# What the supermolecular MP2 correlation term contains

**Student:** I subtract the correlation energies of two monomers from that of their dimer and call the difference dispersion. But nothing in the subtraction selects dispersion. Why should nothing else be left?

**Lecturer:** Other terms are left, and we can derive them. The quantity to analyse is

$$\Delta E^{(2)}=E^{(2)}_{AB}-E^{(2)}_A-E^{(2)}_B, \tag{1}$$

where $E^{(2)}$ is the second-order Møller–Plesset (MP2) correlation energy. We shall split it into dispersion, a correlation correction to electrostatics, a deformation term and an exchange term.

## Premises

**Lecturer:** We use atomic units, fixed nuclei, the nonrelativistic Coulomb Hamiltonian and real orbitals. Each monomer has its own finite basis and the same geometry alone as in the dimer. Each of the three systems has a closed-shell restricted Hartree–Fock (HF) reference, and all electrons are correlated.

The occupied and virtual spatial orbitals are $a$ and $r$ on $A$, and $b$ and $s$ on $B$. For an unspecified system, $i,j$ are occupied and $p,q$ virtual. The orbital energies are $\varepsilon$, the gaps are $D_{ar}=\varepsilon_r-\varepsilon_a$, and

$$(ip|jq)=\iint\frac{\phi_i(\mathbf x_1)\phi_p(\mathbf x_1)\,\phi_j(\mathbf x_2)\phi_q(\mathbf x_2)}{x_{12}}\,d\mathbf x_1\,d\mathbf x_2,\qquad x_{12}=|\mathbf x_1-\mathbf x_2|.$$

We assume that every occupied level lies below every virtual level of either monomer, and that the second derivative of the HF energy with respect to real orbital rotations is positive definite. The dimer solution is the one that grows continuously out of the monomer solutions as the interaction is switched on, and we assume that it keeps both properties.

**Student:** Then start from the MP2 energy itself, so that I can follow the spin factors.

**Lecturer:** Let $\Phi$ be the HF determinant, $\hat F$ the sum of the Fock operators, $E_0$ its eigenvalue for $\Phi$, and $Q=1-|\Phi\rangle\langle\Phi|$. Second-order perturbation theory gives

$$E^{(2)}=-\langle\Phi|\hat HQ(\hat F-E_0)^{-1}Q\hat H|\Phi\rangle .$$

Single excitations drop out by Brillouin's theorem, and excitations beyond doubles by the Slater–Condon rules. In a sum over all $i,j,p,q$, the opposite-spin doubles contribute the numerator $(ip|jq)^2$. Each of the two same-spin cases contributes $\tfrac14[(ip|jq)-(iq|jp)]^2$, the quarter correcting for repeated counting. Expand the square and interchange $p$ and $q$ in the term $(iq|jp)^2$. The total is

$$E^{(2)}=-\sum_{ijpq}\frac{(ip|jq)\,[2(ip|jq)-(iq|jp)]}{\varepsilon_p+\varepsilon_q-\varepsilon_i-\varepsilon_j}. \tag{2}$$

The orbitals and their energies belong to the Fock matrix

$$F_{\mu\nu}=h_{\mu\nu}+\sum_i\,[2(\mu\nu|ii)-(\mu i|i\nu)], \tag{3}$$

where $\mu,\nu$ label basis functions $\chi_\mu,\chi_\nu$, and $h$ contains the kinetic energy and the nuclear attraction.

## Separating the monomers

**Student:** The dimer's orbitals spread over both molecules. How can you assign any term of (2) to one of them?

**Lecturer:** Through an auxiliary problem. Delete every integral in which a basis function of $A$ and one of $B$ share an electron coordinate: the mixed overlap, kinetic, attraction and repulsion integrals. Multiply the remaining Coulomb interactions between the particles of $A$ and those of $B$ by a parameter $\lambda$. Call the MP2 energy of this problem $\bar E^{(2)}(\lambda)$, and define

$$E_{\rm exch}=E^{(2)}_{AB}-\bar E^{(2)}(1). \tag{4}$$

**Student:** That gives a name to whatever you threw away.

**Lecturer:** It is a definition, and it fixes the content of the term: $E_{\rm exch}$ goes to zero when the deleted integrals do. Those integrals exchange electrons between the monomers, transfer charge, and let one monomer use the basis functions of the other. Since our monomer energies use the monomer bases, the basis-set superposition effect on the correlation energy also belongs to $E_{\rm exch}$.

Now suppose that each occupied orbital of the auxiliary problem lies on one monomer, and take $\mu$ on $A$ and $\nu$ on $B$ in (3). The one-electron and Coulomb terms are deleted. So is $(\mu i|i\nu)$, because one of its two products is mixed wherever $i$ lies. The Fock matrix is therefore block diagonal, its eigenvectors can be chosen on one monomer each, and the supposition is self-consistent.

Next take both $\mu$ and $\nu$ on $A$. The exchange integrals $(\mu b|b\nu)$ are deleted, so $B$ acts through its nuclei and its Coulomb term. These add the potential energy $\lambda\tilde v_B$, with

$$\tilde v_B(\mathbf x)=-\sum_{n\in B}\frac{Z_n}{|\mathbf x-\mathbf R_n|}+\int\frac{\tilde\rho_B(\mathbf x')}{|\mathbf x-\mathbf x'|}\,d\mathbf x'. \tag{5}$$

Here $Z_n$ and $\mathbf R_n$ are the nuclear charges and positions, and $\tilde\rho_B=2\sum_b\tilde\phi_b^2$ is the electron number density. A tilde marks a self-consistent quantity at coupling $\lambda$; without it we mean the isolated monomer. Thus the orbitals and orbital energies on $A$ are those of monomer $A$ in the external potential $\lambda\tilde v_B$, and conversely for $B$.

**Student:** For two equivalent molecules I could still choose sums and differences of those orbitals.

**Lecturer:** You would be mixing degenerate orbitals. That changes neither $\Phi$ nor $\hat F$, so the operator expression for $E^{(2)}$ keeps its value. We may use the localised choice.

Now sort the terms of (2). The prefactor $(ip|jq)$ vanishes unless $i$ and $p$ lie on the same monomer, and likewise $j$ and $q$. Three classes survive: all four orbitals on $A$, all four on $B$, and one pair on each.

The first class is the MP2 energy of $A$ in an external potential. Write $\mathcal E_A[v]$ for that energy, with the HF equations solved in the presence of $v$. The second class gives $\mathcal E_B$. In the third class, the integral $(iq|jp)$ has the form $(as|br)$ and is deleted, leaving twice the square of $\lambda(\tilde a\tilde r|\tilde b\tilde s)$. The pair $i,p$ can lie on either monomer, which gives another factor of 2. Hence

$$\bar E^{(2)}(\lambda)=\mathcal E_A[\lambda\tilde v_B]+\mathcal E_B[\lambda\tilde v_A]+\lambda^2\tilde E_{\rm disp},\qquad \tilde E_{\rm disp}=-4\sum_{arbs}\frac{(\tilde a\tilde r|\tilde b\tilde s)^2}{\tilde D_{ar}+\tilde D_{bs}}. \tag{6}$$

At $\lambda=0$ this equals $E^{(2)}_A+E^{(2)}_B$, the amount subtracted in (1).

## The electrostatic term

**Student:** So the first two terms of (6) cancel against the monomers, and I was right after all.

**Lecturer:** They cancel at $\lambda=0$. At other couplings each monomer is correlated in the field of its partner, so we need the dependence of $\mathcal E_A$ on $v$.

Apart from mixing within the occupied and within the virtual orbitals, which leaves $\Phi$ unchanged, a weak potential changes $\phi_a$ by $\sum_r X_{ra}\phi_r$ and, to preserve orthogonality, $\phi_r$ by $-\sum_a X_{ra}\phi_a$. The element $F_{ra}$ must remain zero. Its first-order change has three parts: $v_{ra}$ from the potential, $D_{ar}X_{ra}$ from the rotation, and the change of the Coulomb and exchange terms in (3). Setting their sum to zero gives the coupled HF equations,

$$D_{ar}X_{ra}+\sum_{a'r'}\big[4(ar|a'r')-(aa'|rr')-(ar'|a'r)\big]X_{r'a'}=-v_{ra}. \tag{7}$$

The matrix on the left is a quarter of the second derivative of the HF energy with respect to $X$, so it is invertible by our premise. By the implicit function theorem, $\Phi$ and $\hat F$ depend smoothly on the matrix elements $v_{\mu\nu}$. The gaps are positive, so $\mathcal E_A$ is smooth too. Its first-order change is linear in $v_{\mu\nu}=\int\chi_\mu v\chi_\nu\,d\mathbf x$ and can be written as an integral over a density:

$$\mathcal E_A[v]=\mathcal E_A[0]+\int\rho^{(2)}_Av\,d\mathbf x+O(v^2),\qquad \rho^{(2)}_A=\sum_{\mu\le\nu}\left.\frac{\partial\mathcal E_A}{\partial v_{\mu\nu}}\right|_{v=0}\chi_\mu\chi_\nu. \tag{8}$$

The derivative includes the mixing within the occupied and within the virtual orbitals, the change of the orbital energies and the orbital response (7).

The partner's potential responds as well: $\tilde v_B=v_B+\lambda v_B'+O(\lambda^2)$. Here $v_B'$ is the potential of the density change $4\sum_{bs}X_{sb}\phi_b\phi_s$, obtained from (7) for $B$ with $v=v_A$. Writing $\mathcal E_A''$ for the second derivative at $v=0$, we find

$$\mathcal E_A[\lambda\tilde v_B]-\mathcal E_A[0]=\lambda\int\rho_A^{(2)}v_B\,d\mathbf x+\lambda^2\left(\int\rho_A^{(2)}v_B'\,d\mathbf x+\tfrac12\mathcal E_A''[v_B,v_B]\right)+O(\lambda^3). \tag{9}$$

The last term of (6) starts at $\lambda^2$. The whole coefficient of $\lambda$ in (6) is therefore

$$E^{(12)}_{\rm elst,resp}=\int\rho_A^{(2)}v_B\,d\mathbf x+\int\rho_B^{(2)}v_A\,d\mathbf x. \tag{10}$$

The first superscript counts the order in the intermolecular interaction and the second the order in the correlation within the monomers. The label "resp" records the orbital response.

**Student:** It came out of a correlation energy. Why call it electrostatic?

**Lecturer:** Define the density as the derivative of the energy with respect to the potential. The HF energy is stationary in the orbitals, so its derivative is the HF density $\rho_A$, and $\rho_A^{(2)}$ is what MP2 adds to it. Now put $\rho+\rho^{(2)}$ for each monomer, together with the nuclei, into the classical Coulomb energy between them. The terms linear in the corrections $\rho^{(2)}$ are (10).

A constant $v$ shifts all levels equally and changes neither orbitals nor gaps, so (8) gives $\int\rho_A^{(2)}d\mathbf x=0$. The correction redistributes charge and preserves its total.

## Dispersion and deformation

**Lecturer:** In the last term of (6), the coefficient of $\lambda^2$ follows by dropping the tildes:

$$E^{(20)}_{\rm disp}=-4\sum_{arbs}\frac{(ar|bs)^2}{\varepsilon_r+\varepsilon_s-\varepsilon_a-\varepsilon_b}. \tag{11}$$

Its denominators are positive, so it cannot be positive.

**Student:** What identifies that as dispersion?

**Lecturer:** Dispersion is defined as the part of the second-order interaction energy in which both monomers are excited. Evaluate it with the monomer Fock operators as the unperturbed Hamiltonian. The singlet excitation $a\to r$ is the sum of two spin-orbital excitations divided by $\sqrt2$, so its transition density is $\sqrt2\,\phi_a\phi_r$. Triplet excitations have zero transition charge density. Two singlet excitations therefore couple to the ground state through $2(ar|bs)$ and cost the energy $D_{ar}+D_{bs}$. Squaring, dividing and summing with the minus sign of second order reproduces (11).

**Student:** But (9) has terms in $\lambda^2$ too.

**Lecturer:** They belong to the deformation term. Collect everything in (6) that we have not yet assigned, at $\lambda=1$:

$$\begin{aligned}E_{\rm def}={}&\Big(\mathcal E_A[\tilde v_B]-\mathcal E_A[0]-\int\rho_A^{(2)}v_B\,d\mathbf x\Big)\\&+\Big(\mathcal E_B[\tilde v_A]-\mathcal E_B[0]-\int\rho_B^{(2)}v_A\,d\mathbf x\Big)+\Big(\tilde E_{\rm disp}-E^{(20)}_{\rm disp}\Big).\end{aligned} \tag{12}$$

With $\lambda$ restored, the first two brackets start at $\lambda^2$, and (9) shows their content. One piece is the interaction of the correlation density with the charge displaced in the partner. The other is the correlation correction to the monomer's quadratic response to the partner's static potential. The third bracket starts at $\lambda^3$ and is the change of dispersion caused by the altered orbitals and gaps.

If the matrix elements of $v_B$ on $A$ and of $v_A$ on $B$ vanish, the isolated orbitals solve the auxiliary problem with unchanged energies. Then (10) and (12) vanish, while (11), which contains neither potential, is unaffected. Combining (1), (4), (6) and (10)–(12) gives the result:

$$\boxed{\Delta E^{(2)}=E^{(20)}_{\rm disp}+E^{(12)}_{\rm elst,resp}+E_{\rm def}+E_{\rm exch}} \tag{13}$$

Because (4) and (12) are defined as differences, (13) holds under our premises without requiring the series in $\lambda$ to converge.

## The Casimir–Polder form

**Student:** I want dispersion in terms of monomer polarisabilities. Your denominator ties the two monomers together.

**Lecturer:** An integral separates them. For positive $D$ and $D'$,

$$\frac1{D+D'}=\frac2\pi\int_0^\infty\frac{D}{D^2+\omega^2}\,\frac{D'}{D'^2+\omega^2}\,d\omega. \tag{14}$$

To prove it, write the integrand as $DD'/(D'^2-D^2)$ times the difference $1/(D^2+\omega^2)-1/(D'^2+\omega^2)$. That difference integrates to $\tfrac\pi2(1/D-1/D')$, which gives (14). The case $D=D'$ follows by continuity.

Define the density response $\Pi$ by $\delta\rho=-\int\Pi\,v\,d\mathbf x'$. In the sum-over-states formula of linear response at imaginary frequency $i\omega$, an excitation of energy $D$ contributes $2D/(D^2+\omega^2)$ times the product of its transition densities at the two points. With the Fock operator held fixed, the transition densities are $\sqrt2\,\phi_a\phi_r$, so

$$\Pi_A(\mathbf x,\mathbf x';i\omega)=4\sum_{ar}\frac{D_{ar}}{D_{ar}^2+\omega^2}\,\phi_a(\mathbf x)\phi_r(\mathbf x)\,\phi_a(\mathbf x')\phi_r(\mathbf x'). \tag{15}$$

Insert (14) into (11) and write out both factors $(ar|bs)$ as integrals. The sums over $ar$ and $bs$ separate into $\Pi_A/4$ and $\Pi_B/4$. The prefactor is $-4\cdot(2/\pi)/16=-1/(2\pi)$, and therefore

$$E^{(20)}_{\rm disp}=-\frac1{2\pi}\int_0^\infty\! d\omega\int\frac{\Pi_A(\mathbf x_1,\mathbf x_1';i\omega)\,\Pi_B(\mathbf x_2,\mathbf x_2';i\omega)}{|\mathbf x_1-\mathbf x_2|\,|\mathbf x_1'-\mathbf x_2'|}\,d\mathbf x_1\,d\mathbf x_1'\,d\mathbf x_2\,d\mathbf x_2'. \tag{16}$$

This is the Casimir–Polder integral, obtained without a multipole expansion.

**Student:** You insisted on orbital response in (10). Why is the Fock operator suddenly held fixed?

**Lecturer:** The last term of (6) already carries $\lambda^2$, so any response of its orbitals enters at $\lambda^3$ or later. Its leading denominators are plain orbital-energy differences. If you delete the sum over $a'r'$ in (7), you get $X_{ra}=-v_{ra}/D_{ar}$, which reproduces (15) at $\omega=0$. That is the meaning of *uncoupled* HF response. The electrostatic term of MP2 contains the coupled orbital response, and the dispersion term contains the uncoupled one.

Now let the separation $L$, along the unit vector $\mathbf n$, be large compared with the extent of the orbitals. Each product $\phi_a\phi_r$ has zero total charge by orthogonality, so the multipole expansion begins with the dipoles $\mathbf d_{ar}=\int\phi_a\,\mathbf x\,\phi_r\,d\mathbf x$:

$$(ar|bs)\simeq\frac{\mathbf d_{ar}^{\mathsf T}\,T\,\mathbf d_{bs}}{L^3},\qquad T=1-3\,\mathbf n\mathbf n^{\mathsf T}.$$

Then (16) becomes

$$E^{(20)}_{\rm disp}\simeq-\frac1{2\pi L^6}\int_0^\infty{\rm tr}\,[\alpha_AT\alpha_BT]\,d\omega,\qquad \alpha_A(i\omega)=4\sum_{ar}\frac{D_{ar}\,\mathbf d_{ar}\mathbf d_{ar}^{\mathsf T}}{D_{ar}^2+\omega^2}.$$

Averaging independently over the two orientations replaces each polarisability tensor by $\bar\alpha=\tfrac13{\rm tr}\,\alpha$ times the unit matrix. The eigenvalues of $T$ are $1,1,-2$, so ${\rm tr}\,T^2=6$. The averaged energy is $-C_6/L^6$, with

$$C_6=\frac3\pi\int_0^\infty\bar\alpha_A(i\omega)\,\bar\alpha_B(i\omega)\,d\omega. \tag{17}$$

## Two minimal-basis H₂ molecules

**Student:** Show me a case in which I can check (13) against an actual dimer calculation.

**Lecturer:** Give each hydrogen atom one normalised s Gaussian, proportional to $e^{-\eta x^2}$ at distance $x$ from its nucleus. Take an assumed exponent $\eta$ of 0.4 bohr⁻² and an assumed bond length $R$ of 1.4 bohr. All the numbers that follow belong to this model.

The overlap is $S=e^{-\eta R^2/2}$, and symmetry fixes the occupied orbital $g$ and the virtual orbital $u$ as $(\chi_1\pm\chi_2)/\sqrt{2(1\pm S)}$. By the Gaussian product theorem, a product of two basis functions is their overlap times a normalised Gaussian cloud of exponent $2\eta$ at their midpoint. Each orbital product thus consists of three clouds, at $z=R/2,\,0,\,-R/2$ along the bond, with the weights

$$g^2:\ \frac{(1,\,2S,\,1)}{2(1+S)},\qquad u^2:\ \frac{(1,\,-2S,\,1)}{2(1-S)},\qquad gu:\ \frac{(1,\,0,\,-1)}{2\sqrt{1-S^2}}.$$

Two clouds a distance $x$ apart have the Coulomb energy ${\rm erf}(\sqrt\eta\,x)/x$. A cloud and a proton have $-{\rm erf}(\sqrt{2\eta}\,x)/x$, with the limits taken at $x=0$. The kinetic integral between basis functions a distance $x$ apart is $\tfrac12\eta(3-\eta x^2)e^{-\eta x^2/2}$. These three formulas supply the integrals in (2) and (3).

With $J=(gg|uu)$ and $K=(gu|gu)$, equation (3) gives the gap, and the weights give the transition dipole:

$$D=h_{uu}+2J-K-h_{gg}-(gg|gg),\qquad d=\frac{R}{2\sqrt{1-S^2}}.$$

The values are $J$ = 0.5759, $K$ = 0.1378 and $D$ = 1.022 hartree, and $d$ = 0.9496 bohr. Equation (2) has a single term, so each monomer has $E^{(2)}=-K^2/(2D)$, or −0.00928 hartree.

The polarisability has one nonzero component, $4d^2D/(D^2+\omega^2)$, along the bond. Its static value is 3.53 atomic units, whereas the coupled equation (7) would give $4d^2/[D+3(gu|gu)-(gg|uu)]$, or 4.20. It is the uncoupled function that enters (17). Using $\int_0^\infty D^2(D^2+\omega^2)^{-2}d\omega=\pi/(4D)$, a case of (14), we obtain

$$C_6=\frac3\pi\left(\frac{4d^2}{3}\right)^2\frac{\pi}{4D}=\frac{4d^4}{3D},$$

which is 1.06 hartree bohr⁶.

**Student:** That used (11) alone. Where are the other terms?

**Lecturer:** Place the molecules parallel and side by side, so that the nuclei form a rectangle with sides $R$ and $L$. The partner's potential is even under the reflection that interchanges the atoms of each molecule, so it cannot mix $g$ with $u$. The orbitals stay fixed and the gap becomes $D+\lambda\delta$, where $\delta=\int(u_A^2-g_A^2)\,v_B\,d\mathbf x$. With $t=(g_Au_A|g_Bu_B)$, equation (6) reads

$$\bar E^{(2)}(\lambda)=-\frac{K^2+2\lambda^2t^2}{D+\lambda\delta}.$$

Differentiating the monomer energy as in (8) gives $\rho^{(2)}=K^2(u^2-g^2)/(2D^2)$. Equations (10)–(12) then yield

$$E^{(12)}_{\rm elst,resp}=\frac{K^2\delta}{D^2},\qquad E^{(20)}_{\rm disp}=-\frac{2t^2}{D},\qquad E_{\rm def}=\frac{\delta\,(2t^2D-K^2\delta)}{D^2(D+\delta)}. \tag{18}$$

For the independent check, keep all the mixed integrals. The normalised combinations $g_A\pm g_B$ and $u_A\pm u_B$ belong to four different symmetry species of the rectangle, so they diagonalise the full Fock matrix. Take their energies from (3), insert them into (2), and subtract the monomers. In hartree, the results are:

| Term | $L$ = 6 bohr | $L$ = 12 bohr |
|---|---|---|
| $E^{(20)}_{\rm disp}$ | −3.148 × 10⁻⁵ | −5.220 × 10⁻⁷ |
| $E^{(12)}_{\rm elst,resp}$ | −2.393 × 10⁻⁶ | −7.796 × 10⁻⁸ |
| $E_{\rm def}$ | −4.368 × 10⁻⁹ | −2.520 × 10⁻¹² |
| Sum of these three | −3.388 × 10⁻⁵ | −6.000 × 10⁻⁷ |
| $\Delta E^{(2)}$ with all integrals | −3.395 × 10⁻⁵ | −6.000 × 10⁻⁷ |

At the shorter distance the last two rows differ by $E_{\rm exch}$ = −7.4 × 10⁻⁸ hartree. At the longer distance they agree to better than one part in a million.

**Student:** Dispersion is the largest of the three terms in both columns. Could I go farther out and read its coefficient from $-L^6\Delta E^{(2)}$?

**Lecturer:** Compare the powers of $L$ first. In this orientation $t\simeq d^2/L^3$, so the dispersion energy tends to $-C_6^{\rm side}/L^6$, where $C_6^{\rm side}=2d^4/D$ is 1.59 hartree bohr⁶.

For $\delta$, the error functions tend to one and the clouds interact as point charges. The distribution $u^2-g^2$ has zero charge and dipole, and its weights have the second moment $m=R^2S/[2(1-S^2)]$. The partner's electrons minus its protons also have zero charge and dipole, with the second moment $m'=-R^2S/[2(1+S)]$. In the expansion of $[L^2+(z-z')^2]^{-1/2}$, the first term to survive both sums is the part $6z^2z'^2$ of $(z-z')^4$, which carries the factor $3/(8L^5)$. Hence

$$\delta\simeq\frac{9mm'}{4L^5},\qquad E^{(12)}_{\rm elst,resp}\simeq-\frac{C_5}{L^5},\qquad C_5=-\frac{9K^2mm'}{4D^2}.$$

This is the correlation correction to the quadrupole–quadrupole energy, and $C_5$ is 0.0197 hartree bohr⁵. By (18), $E_{\rm def}$ falls as $L^{-10}$, while the integrals behind $E_{\rm exch}$ carry the factor $e^{-\eta L^2/2}$. The two leading terms are therefore

$$\Delta E^{(2)}\simeq-\frac{C_5}{L^5}-\frac{C_6^{\rm side}}{L^6}.$$

They are equal at $L=C_6^{\rm side}/C_5$, or 81 bohr, and beyond that distance the electrostatic term is the larger. Your product $-L^6\Delta E^{(2)}$ grows without bound. Subtract $E^{(12)}_{\rm elst,resp}$ from $\Delta E^{(2)}$ first, and the product tends to $2d^4/D$, the Casimir–Polder coefficient of the uncoupled HF polarisabilities for this orientation.

The product $-L^6E$ is plotted against $L$ for the dispersion and electrostatic terms of (18) and for their sum, with the molecules side by side, $\eta$ = 0.4 bohr⁻² and $R$ = 1.4 bohr. From 12 bohr outwards $E_{\rm def}$ and $E_{\rm exch}$ are negligible, so the sum stands for $\Delta E^{(2)}$. The dispersion curve levels off at $C_6^{\rm side}$, but the electrostatic curve rises as $C_5L$ and crosses it near 81 bohr, so the sum has no plateau from which you could read the coefficient.

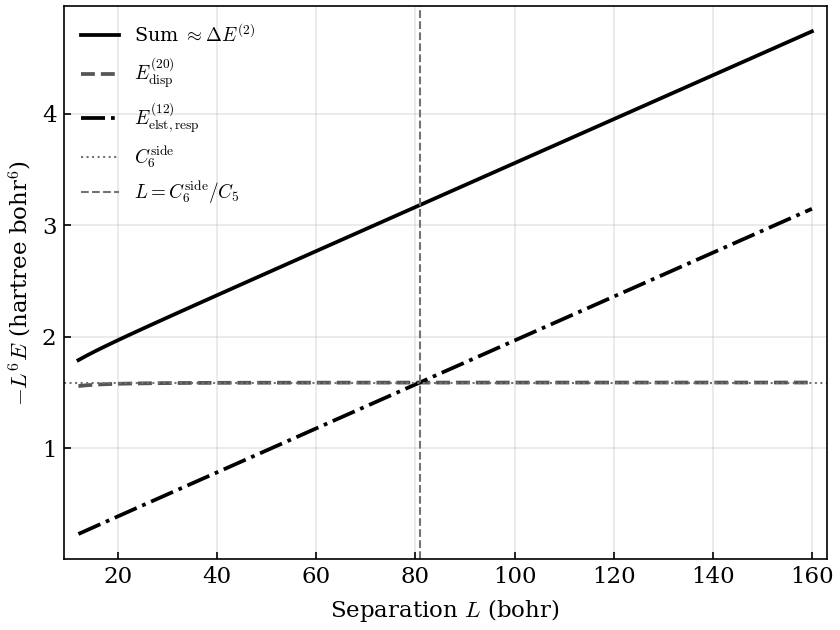

